\section*{The third frequency moment of the electron gas}

\subsection*{Conventions and premises}

I take $N$ nonrelativistic electrons of mass $m$ at zero temperature in a periodic cube of volume $V$, with density $n=N/V$ and a rigid, uniform neutralising background. I write $e^2$ for the squared elementary charge divided by $4\pi\varepsilon_0$. With $\rho_{\mathbf k}=\sum_j e^{-i\mathbf k\cdot\mathbf r_j}$ and $v_k=4\pi e^2/k^2$, the Hamiltonian is $H=T+U$, where
\begin{equation}
T=\sum_j\frac{\mathbf p_j^2}{2m},\qquad
U=\frac1{2V}\sum_{\mathbf k\ne0}v_k\left(\rho_{\mathbf k}\rho_{-\mathbf k}-N\right).
\end{equation}
The ground state $|0\rangle$ is taken to be nondegenerate, invariant under translation and inversion, and isotropic in the thermodynamic limit. Angular brackets denote its expectation values. The kinetic and potential energies per electron are $t=\langle T\rangle/N$ and $u=\langle U\rangle/N$.

The static structure factor is $S(k)=\langle\rho_{\mathbf k}\rho_{-\mathbf k}\rangle/N$ for $\mathbf k\ne0$, and I set $S(0)=0$. I assume that $S$ is bounded and that $\int_0^\infty k^2|S-1|\,dk$ is finite. The pair distribution $g(r)$ is defined by $S(k)-1=n\int[g(r)-1]e^{-i\mathbf k\cdot\mathbf r}d^3r$. In the thermodynamic limit $\sum_{\mathbf k}\to V\int d^3k/(2\pi)^3$, so that
\begin{equation}\label{eq:ug}
u=\frac{e^2}{\pi}\int_0^\infty[S(k)-1]\,dk,\qquad
g(0)-1=\frac1{2\pi^2n}\int_0^\infty k^2[S(k)-1]\,dk.
\end{equation}
The probe wave vector $\mathbf q\ne0$ points along $z$, and $p_j$ is the $z$ component of $\mathbf p_j$. My abbreviations are $\omega_p^2=4\pi ne^2/m$, $E_p=\hbar\omega_p$, $E_q=\hbar^2q^2/2m$, $k_F=(3\pi^2n)^{1/3}$ and $E_F=\hbar^2k_F^2/2m$.

\subsection*{Problem 1. Moments as commutators}

A weak external potential energy $\phi\,e^{i(\mathbf q\cdot\mathbf r-\omega\tau)}$, with $\tau$ the time, induces a density change $\chi(q,\omega)\,\phi\,e^{i(\mathbf q\cdot\mathbf r-\omega\tau)}$. Write the moments
\begin{equation}
M_\ell=-\frac2\pi\int_0^\infty\omega^\ell\,\mathrm{Im}\,\chi(q,\omega)\,d\omega,\qquad \ell=1,3,
\end{equation}
as ground-state expectation values.

\paragraph{Solution.} Let $A=\sum_je^{iqz_j}$, and let the excited states $|\nu\rangle$ have excitation energies $E_\nu>0$. The Kubo formula reads
\begin{equation}
\chi=\frac1V\sum_\nu\left[\frac{|\langle\nu|A|0\rangle|^2}{\hbar\omega-E_\nu+i0}-\frac{|\langle\nu|A^\dagger|0\rangle|^2}{\hbar\omega+E_\nu+i0}\right].
\end{equation}
For $\omega>0$ its imaginary part is $-(\pi/V)\sum_\nu|\langle\nu|A|0\rangle|^2\delta(\hbar\omega-E_\nu)$, hence
\begin{equation}\label{eq:spec}
M_\ell=\frac{2}{\hbar^{\ell+1}V}\sum_\nu E_\nu^\ell\,|\langle\nu|A|0\rangle|^2 .
\end{equation}
For an operator $X$, inserting a complete set of states gives
\begin{equation}
\langle[X^\dagger,[H,X]]\rangle=\sum_\nu E_\nu\left(|\langle\nu|X|0\rangle|^2+|\langle\nu|X^\dagger|0\rangle|^2\right).
\end{equation}
Inversion commutes with $H$ and exchanges $A$ with $A^\dagger$, so the two operators put equal weight on each energy level. I apply the identity first to $X=A$ and then to $X=B\equiv[H,A]$. The matrix elements $\langle\nu|B|0\rangle=E_\nu\langle\nu|A|0\rangle$ and $\langle\nu|B^\dagger|0\rangle=-E_\nu\langle\nu|A^\dagger|0\rangle$ supply two further powers of $E_\nu$. Comparison with \eqref{eq:spec} yields
\begin{equation}\label{eq:comm}
M_1=\frac{\langle[A^\dagger,B]\rangle}{\hbar^2V},\qquad
M_3=\frac{\langle[B^\dagger,[H,B]]\rangle}{\hbar^4V}.
\end{equation}

\subsection*{Problem 2. The first moment}

Find $B$ and evaluate $M_1$.

\paragraph{Solution.} Both $U$ and $A$ are functions of the coordinates, so they commute and $B=[T,A]$. For a function $G$ of momentum I use the shift rule $G(p)e^{iqz}=e^{iqz}G(p+\hbar q)$. It gives
\begin{equation}\label{eq:B}
B=\sum_je^{iqz_j}\Delta(p_j),\qquad
\Delta(p)=\frac{\hbar q}{m}\left(p+\frac{\hbar q}2\right),
\end{equation}
where $\Delta(p)$ is the kinetic energy gained in the step $p\to p+\hbar q$. Operators of different electrons commute. By the same rule each electron contributes $\Delta(p)-\Delta(p-\hbar q)=\hbar^2q^2/m$ to $[A^\dagger,B]$, and I obtain the $f$-sum rule
\begin{equation}\label{eq:f}
M_1=\frac{nq^2}{m}.
\end{equation}

\subsection*{Problem 3. The kinetic part of the third moment}

Evaluate the part $M_3^T$ of \eqref{eq:comm} in which $T$ stands for $H$. Check it by summing the spectrum of the ideal, spin-unpolarised Fermi gas.

\paragraph{Solution.} I work with one electron and $b=e^{iqz}\Delta(p)$. The shift rule gives $[T,b]=e^{iqz}\Delta(p)^2$. Since $b^\dagger=\Delta(p)e^{-iqz}$, the two orderings are $b^\dagger[T,b]=\Delta(p)^3$ and $[T,b]b^\dagger=\Delta(p-\hbar q)^3$. Their difference is
\begin{equation}
[b^\dagger,[T,b]]=\frac{\hbar^4q^4}{m^3}\left(3p^2+\frac{\hbar^2q^2}4\right).
\end{equation}
Isotropy gives $\sum_j\langle p_j^2\rangle=2mNt/3$, and therefore
\begin{equation}\label{eq:kin}
M_3^T=\frac{nq^2}{m}\left[\left(\frac{\hbar q^2}{2m}\right)^2+\frac{2q^2t}{m}\right].
\end{equation}
The average is taken in the interacting ground state, so $t$ is the kinetic energy of the interacting gas.

For the ideal gas with occupations $\theta_{\mathbf p}$, the sum in \eqref{eq:spec} is $\sum\theta_{\mathbf p}(1-\theta_{\mathbf p+\hbar\mathbf q})\Delta(p)^3$, taken over momenta and spins. The substitution $\mathbf p\to-\mathbf p-\hbar\mathbf q$ preserves $\theta_{\mathbf p}\theta_{\mathbf p+\hbar\mathbf q}$ and reverses the sign of $\Delta$, so the term with two occupations vanishes. What remains is $N$ times the average of $\Delta^3$ over the Fermi sphere. There the odd powers of $p$ average to zero and $p^2$ averages to $\hbar^2k_F^2/5$. The sum is thus $NE_q(E_q^2+4E_qt_0)$ with $t_0=\tfrac35E_F$. Multiplying by $2/\hbar^4V$, I recover \eqref{eq:kin} with $t=t_0$.

\subsection*{Problem 4. The Coulomb part and the sum rule}

Evaluate the part $M_3^U$ in which $U$ stands for $H$, and assemble $M_3$.

\paragraph{Solution.} Let $\partial_j=\partial/\partial z_j$. The operator \eqref{eq:B} is of first order in the momenta, so its commutator with $U$ is a function of the coordinates:
\begin{equation}
[U,B]=\frac{i\hbar^2q}{m}\sum_je^{iqz_j}\partial_jU .
\end{equation}
For any such function $F$ I have $[B^\dagger,F]=-(i\hbar^2q/m)\sum_le^{-iqz_l}\partial_lF$. Combining the two,
\begin{equation}\label{eq:UU}
[B^\dagger,[U,B]]=\frac{\hbar^4q^2}{m^2}\left[\sum_{j,l}e^{iq(z_j-z_l)}\partial_l\partial_jU+iq\sum_j\partial_jU\right].
\end{equation}
A rigid translation of all electrons leaves $U$ unchanged, so $\sum_j\partial_jU=0$. This removes the last term, and on differentiation it also gives $\partial_j^2U=-\sum_{l\ne j}\partial_l\partial_jU$. For $l\ne j$,
\begin{equation}
\partial_l\partial_jU=\frac1V\sum_{\mathbf k\ne0}v_kk_z^2\,e^{-i\mathbf k\cdot(\mathbf r_j-\mathbf r_l)} .
\end{equation}
The bracket in \eqref{eq:UU} therefore becomes
\begin{equation}
\sum_{j\ne l}\left[e^{iq(z_j-z_l)}-1\right]\partial_l\partial_jU
=\frac1V\sum_{\mathbf k\ne0}v_kk_z^2\left[\rho_{\mathbf q-\mathbf k}\rho_{\mathbf k-\mathbf q}-\rho_{\mathbf k}\rho_{-\mathbf k}\right],
\end{equation}
where the terms $j=l$ of the two products on the right cancel each other.

Now $v_kk_z^2=4\pi e^2(\hat{\mathbf q}\cdot\hat{\mathbf k})^2$. At $\mathbf k=\mathbf q$ the first product is $\rho_0^2=N^2$, which my convention $S(0)=0$ leaves out of $S$. I keep it apart; it contributes $4\pi e^2N^2/V=Nm\omega_p^2$. The expectation value of the remaining terms is $-Nm\omega_p^2I(q)$, with
\begin{equation}\label{eq:I}
I(q)=-\frac1N\sum_{\mathbf k\ne0}(\hat{\mathbf q}\cdot\hat{\mathbf k})^2\left[S(|\mathbf q-\mathbf k|)-S(k)\right].
\end{equation}
Hence $M_3^U=(nq^2/m)\,\omega_p^2[1-I(q)]$. Adding \eqref{eq:kin}, I arrive at the third-moment sum rule:
\begin{equation}\label{eq:rule}
-\frac2\pi\int_0^\infty\omega^3\,\mathrm{Im}\,\chi\,d\omega
=\frac{nq^2}{m}\left[\left(\frac{\hbar q^2}{2m}\right)^2+\frac{2q^2t}{m}+\omega_p^2\bigl(1-I(q)\bigr)\right].
\end{equation}
No expansion in $e^2$ entered, so the rule holds at every density at which the ground state meets the premises above.

\subsection*{Problem 5. A one-dimensional integral for $I(q)$}

Carry out the angular integration in \eqref{eq:I} in the thermodynamic limit.

\paragraph{Solution.} I subtract 1 from both structure factors. Each of the two terms is then absolutely integrable, and I may substitute $\mathbf k\to\mathbf q-\mathbf k$ in the first. With $x=k/q$ and $\mu=\hat{\mathbf q}\cdot\hat{\mathbf k}$, its angular weight becomes $(1-x\mu)^2/(1+x^2-2x\mu)$. The weight $\mu^2$ of the second term averages to $1/3$. Thus
\begin{equation}\label{eq:IK}
I(q)=-\frac1{2\pi^2n}\int_0^\infty k^2[S(k)-1]\,K(k/q)\,dk,
\end{equation}
\begin{equation}
K(x)=\frac12\int_{-1}^1\frac{(1-x\mu)^2}{1+x^2-2x\mu}\,d\mu-\frac13 .
\end{equation}
With the denominator $\sigma=1+x^2-2x\mu$ as the variable, the first term of $K$ is $(16x)^{-1}\int(\sigma+1-x^2)^2\,d\sigma/\sigma$ between $(1-x)^2$ and $(1+x)^2$. Expanding the square and integrating, I find
\begin{equation}\label{eq:K}
K(x)=\frac5{12}-\frac{x^2}4+\frac{(1-x^2)^2}{8x}\ln\left|\frac{1+x}{1-x}\right| .
\end{equation}
The kernel is continuous at $x=1$, where it takes the value $1/6$.

\subsection*{Problem 6. Long and short wavelengths}

Find $I(q)$ for $q\to0$ and for $q\to\infty$.

\paragraph{Solution.} For small $x$ the logarithm in \eqref{eq:K} is $2x+O(x^3)$, so $K(0)=2/3$. For $x>1$ it equals $2(x^{-1}+x^{-3}/3+x^{-5}/5+\dots)$. The terms in $x^2$ and $x^0$ then cancel in $K$, which leaves
\begin{equation}
K(x)=\frac{2}{15x^2}+O(x^{-4}).
\end{equation}
Both $K$ and $x^2K$ are therefore bounded on $x>0$. With my premises on $S$, the dominated convergence theorem allows me to take either limit inside \eqref{eq:IK}.

For $q\to0$, $k^2K(k/q)/q^2\to2/15$, and the integral that remains is the one for $u$ in \eqref{eq:ug}. This gives $I\simeq-uq^2/(15\pi ne^2)$, or
\begin{equation}\label{eq:small}
\omega_p^2I(q)\simeq-\frac4{15}\,\frac{uq^2}{m}\qquad(q\to0).
\end{equation}
For $q\to\infty$, $K(k/q)\to2/3$, and the integral that remains is the one for $g(0)$:
\begin{equation}\label{eq:large}
I(q)\to\frac23\,[1-g(0)]\qquad(q\to\infty).
\end{equation}
The bracket in \eqref{eq:rule} thus starts as $\omega_p^2+(2t+4u/15)q^2/m$ at small $q$. At large $q$ its Coulomb term tends to $\omega_p^2[1+2g(0)]/3$.

\subsection*{Problem 7. Consequences for a scattering spectrum}

Take as a premise that a scattering signal at fixed $q$ and energy loss $E>0$ is $Y(E)=C\,S(q,E)$. Here $C$ is an unknown factor independent of $E$, and
\begin{equation}
S(q,E)=\frac1N\sum_\nu|\langle\nu|A|0\rangle|^2\delta(E-E_\nu)=-\frac{\mathrm{Im}\,\chi(q,E/\hbar)}{\pi n}
\end{equation}
is the dynamic structure factor. (a) Find a form of the rule that is free of $C$. (b) Derive a lower bound on $S(q)$. (c) Bound the error made by ending the spectrum at an energy $E_c$.

\paragraph{Solution.} (a) By \eqref{eq:spec}, $\int_0^\infty E^\ell S(q,E)\,dE=\hbar^{\ell+1}M_\ell/2n$, which equals $E_q$ for $\ell=1$. I divide \eqref{eq:rule} by \eqref{eq:f} and define a positive energy $W$ by
\begin{equation}\label{eq:W}
W^2\equiv\frac{\int_0^\infty E^3Y\,dE}{\int_0^\infty EY\,dE}=E_q^2+4E_qt+E_p^2\,[1-I(q)] .
\end{equation}
So $W$ is the root-mean-square energy loss under the normalised weight $E\,S(q,E)/E_q$. Solved for $I$, the relation reads
\begin{equation}\label{eq:inv}
I(q)=1-\frac{W^2-E_q^2-4E_qt}{E_p^2}.
\end{equation}

(b) Completeness gives $\int_0^\infty S(q,E)\,dE=S(q)$, so $S(q,E)/S(q)$ is a probability density. Its mean is $E_q/S(q)$ and its third moment is $E_qW^2/S(q)$. Since $E^3$ is convex for $E\ge0$, Jensen's inequality gives $[E_q/S(q)]^3\le E_qW^2/S(q)$, that is,
\begin{equation}\label{eq:bound}
S(q)\ge\frac{E_q}{W}.
\end{equation}

(c) Let a fraction $f$ of the first moment, with $0<f<1$, lie above $E_c$. Let $W_c^2$ be the ratio in \eqref{eq:W} with both integrals ended at $E_c$. The omitted part has a mean square energy of at least $E_c^2$, so $W^2\ge(1-f)W_c^2+fE_c^2$. If $E_c>W$, putting $W_c$ for $W$ in \eqref{eq:inv} overestimates $I$ by
\begin{equation}\label{eq:tail}
\frac{W^2-W_c^2}{E_p^2}\ge\delta_c\equiv\frac{f}{1-f}\,\frac{E_c^2-W^2}{E_p^2}.
\end{equation}

\subsection*{Problem 8. A model for the pair distribution}

Assume the Gaussian form $S(k)=1-e^{-k^2/\kappa^2}$. Fix $\kappa$ by a prescribed contact value $g(0)=g_0$, with $0\le g_0<1$, and find $u$ and $I(q)$.

\paragraph{Solution.} The two integrals in \eqref{eq:ug} give
\begin{equation}\label{eq:kappa}
\kappa^3=8\pi^{3/2}n\,(1-g_0),\qquad u=-\frac{e^2\kappa}{2\sqrt\pi}.
\end{equation}
The corresponding pair distribution, $g(r)=1-(1-g_0)e^{-\kappa^2r^2/4}$, is nonnegative.

I now measure $\mathbf k$ in units of $\kappa$ and put $y=q/\kappa$. Equation \eqref{eq:I} becomes $I=(1-g_0)[J(0)-J(y)]$. Here $J(y)$ is the average of $1-\mu^2=k_\perp^2/k^2$ over the normalised Gaussian $\pi^{-3/2}e^{-k_\perp^2-(k_z-y)^2}$. Writing $1/k^2=\int_0^\infty e^{-sk^2}ds$ factorises this average. The transverse factor is $(1+s)^{-2}$ and the longitudinal factor is $(1+s)^{-1/2}e^{-y^2s/(1+s)}$. The substitution $w=(1+s)^{-1/2}$ then gives $J(y)=2\int_0^1w^2e^{-y^2(1-w^2)}dw$, and so
\begin{equation}\label{eq:IG}
I(q)=2(1-g_0)\int_0^1w^2\left[1-e^{-y^2(1-w^2)}\right]dw .
\end{equation}
The integrand grows with $y$, so $I$ rises monotonically in this model. For large $y$ it tends to $\tfrac23(1-g_0)$, as \eqref{eq:large} requires. For small $y$ it is $\tfrac4{15}(1-g_0)y^2$, which by \eqref{eq:kappa} agrees with \eqref{eq:small}.

\subsection*{Problem 9. X-ray spectra between $k_F$ and $2k_F$}

An inelastic X-ray scattering measurement on aluminium is planned for $k_F\le q\le2k_F$. Represent the metal by a model electron gas whose signal obeys the premise of Problem 7 and whose structure factor is that of Problem 8. The assumed parameters are the density $n=180\ \mathrm{nm}^{-3}$, the contact value $g_0=0.2$ and the ratio $t/t_0=1.1$.

(a) Find $W$ at $q=k_F$, $\tfrac32k_F$ and $2k_F$, and check \eqref{eq:bound}. (b) Find how the value of $I$ inferred from a spectrum responds to three errors: a relative error of 1\% in $W$; the use of $t_0$ for $t$; and a cutoff at $E_c=100$ eV that omits a fraction $f=1$\% of the first moment.

\paragraph{Solution.} Every number below belongs to the model, and none is a measured property of aluminium. The density gives $k_F=17.5\ \mathrm{nm}^{-1}$, $E_F=11.6$ eV and $E_p=15.8$ eV. The kinetic energies are $t_0=6.97$ eV and $t=7.67$ eV. From \eqref{eq:kappa} I get $\kappa=1.06\,k_F$ and $u=-7.55$ eV.

(a) I evaluate \eqref{eq:IG} by quadrature and insert the result in \eqref{eq:W}. The three contributions to $W^2$ are listed in $\mathrm{eV}^2$.
\begin{center}
\begin{tabular}{cccccc}
\hline
$q/k_F$ & $I$ & $E_q^2$ & $4E_qt$ & $E_p^2(1-I)$ & $W$ (eV)\\
\hline
$1$ & 0.149 & 135.1 & 356.8 & 211.2 & 26.5\\
$3/2$ & 0.260 & 684.1 & 802.7 & 183.5 & 40.9\\
$2$ & 0.346 & 2162.2 & 1427.0 & 162.2 & 61.2\\
\hline
\end{tabular}
\end{center}
At $k_F$ the term $4E_qt$ is the largest of the three. At $2k_F$ the recoil term $E_q^2$ is the largest, and $I$ is still below its limit of 0.533. The share of the Coulomb term in $W^2$ falls from 30\% to 4.3\% between these two wave numbers.

The plot below shows the shares of the three terms in $W^2$ as functions of $q$, for the model with $n=180\ \mathrm{nm}^{-3}$, $g_0=0.2$ and $t/t_0=1.1$. The Coulomb term, the only one that contains $I$, makes up all of $W^2$ as $q\to0$, but the kinetic term $4E_qt$ overtakes it below $k_F$. The recoil term takes the lead where $E_q=4t$, at $q=1.62\,k_F$, inside the marked range of the planned measurement.

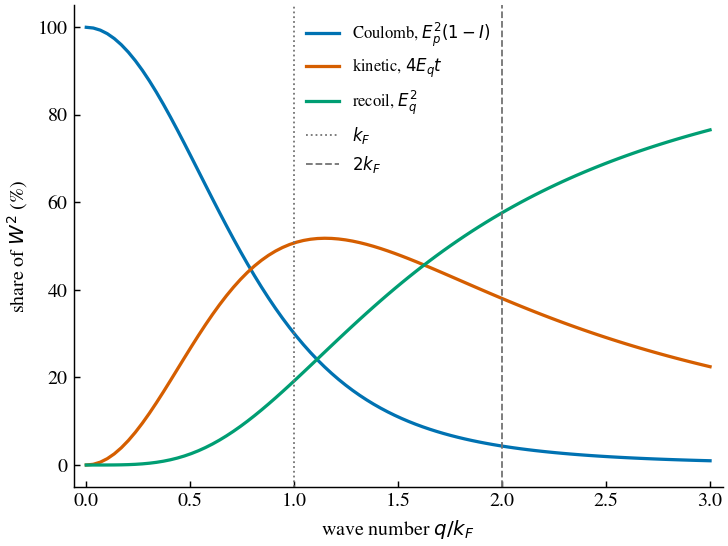

In the order of the table, the model has $S(q)=0.587$, 0.863 and 0.971. The lower bounds $E_q/W$ are 0.438, 0.640 and 0.759, so \eqref{eq:bound} is met at all three points.

(b) To first order in an error $\delta W$, equation \eqref{eq:inv} gives
\begin{equation}
|\delta I|=\frac{2W^2}{E_p^2}\,\frac{|\delta W|}{W}.
\end{equation}
For the stated error this is 0.057 at $k_F$ and 0.30 at $2k_F$. These amount to 38\% and 87\% of $I$, so the same relative error in $W$ does more harm at $2k_F$.

Using $t_0$ for $t$ in \eqref{eq:inv} returns the apparent value $I-4E_q(t-t_0)/E_p^2$. It equals $0.018$ at $k_F$ and $-0.18$ at $2k_F$, where it has the wrong sign. The moment ratio at one wave number fixes the combination $4E_qt-E_p^2I(q)$, and I need $t$ from elsewhere to extract $I$ from it.

The cutoff lies above $W$ at all three wave numbers, so \eqref{eq:tail} applies. It makes the inferred $I$ too large by at least $\delta_c=0.38$ at $k_F$ and $\delta_c=0.25$ at $2k_F$. At $k_F$ this error exceeds $I$ itself, although the window holds 99\% of the first moment. Integrated over all energy losses, the model spectra must give $W=26.5$ eV at $k_F$ and $W=61.2$ eV at $2k_F$, whatever their line shape and intensity scale.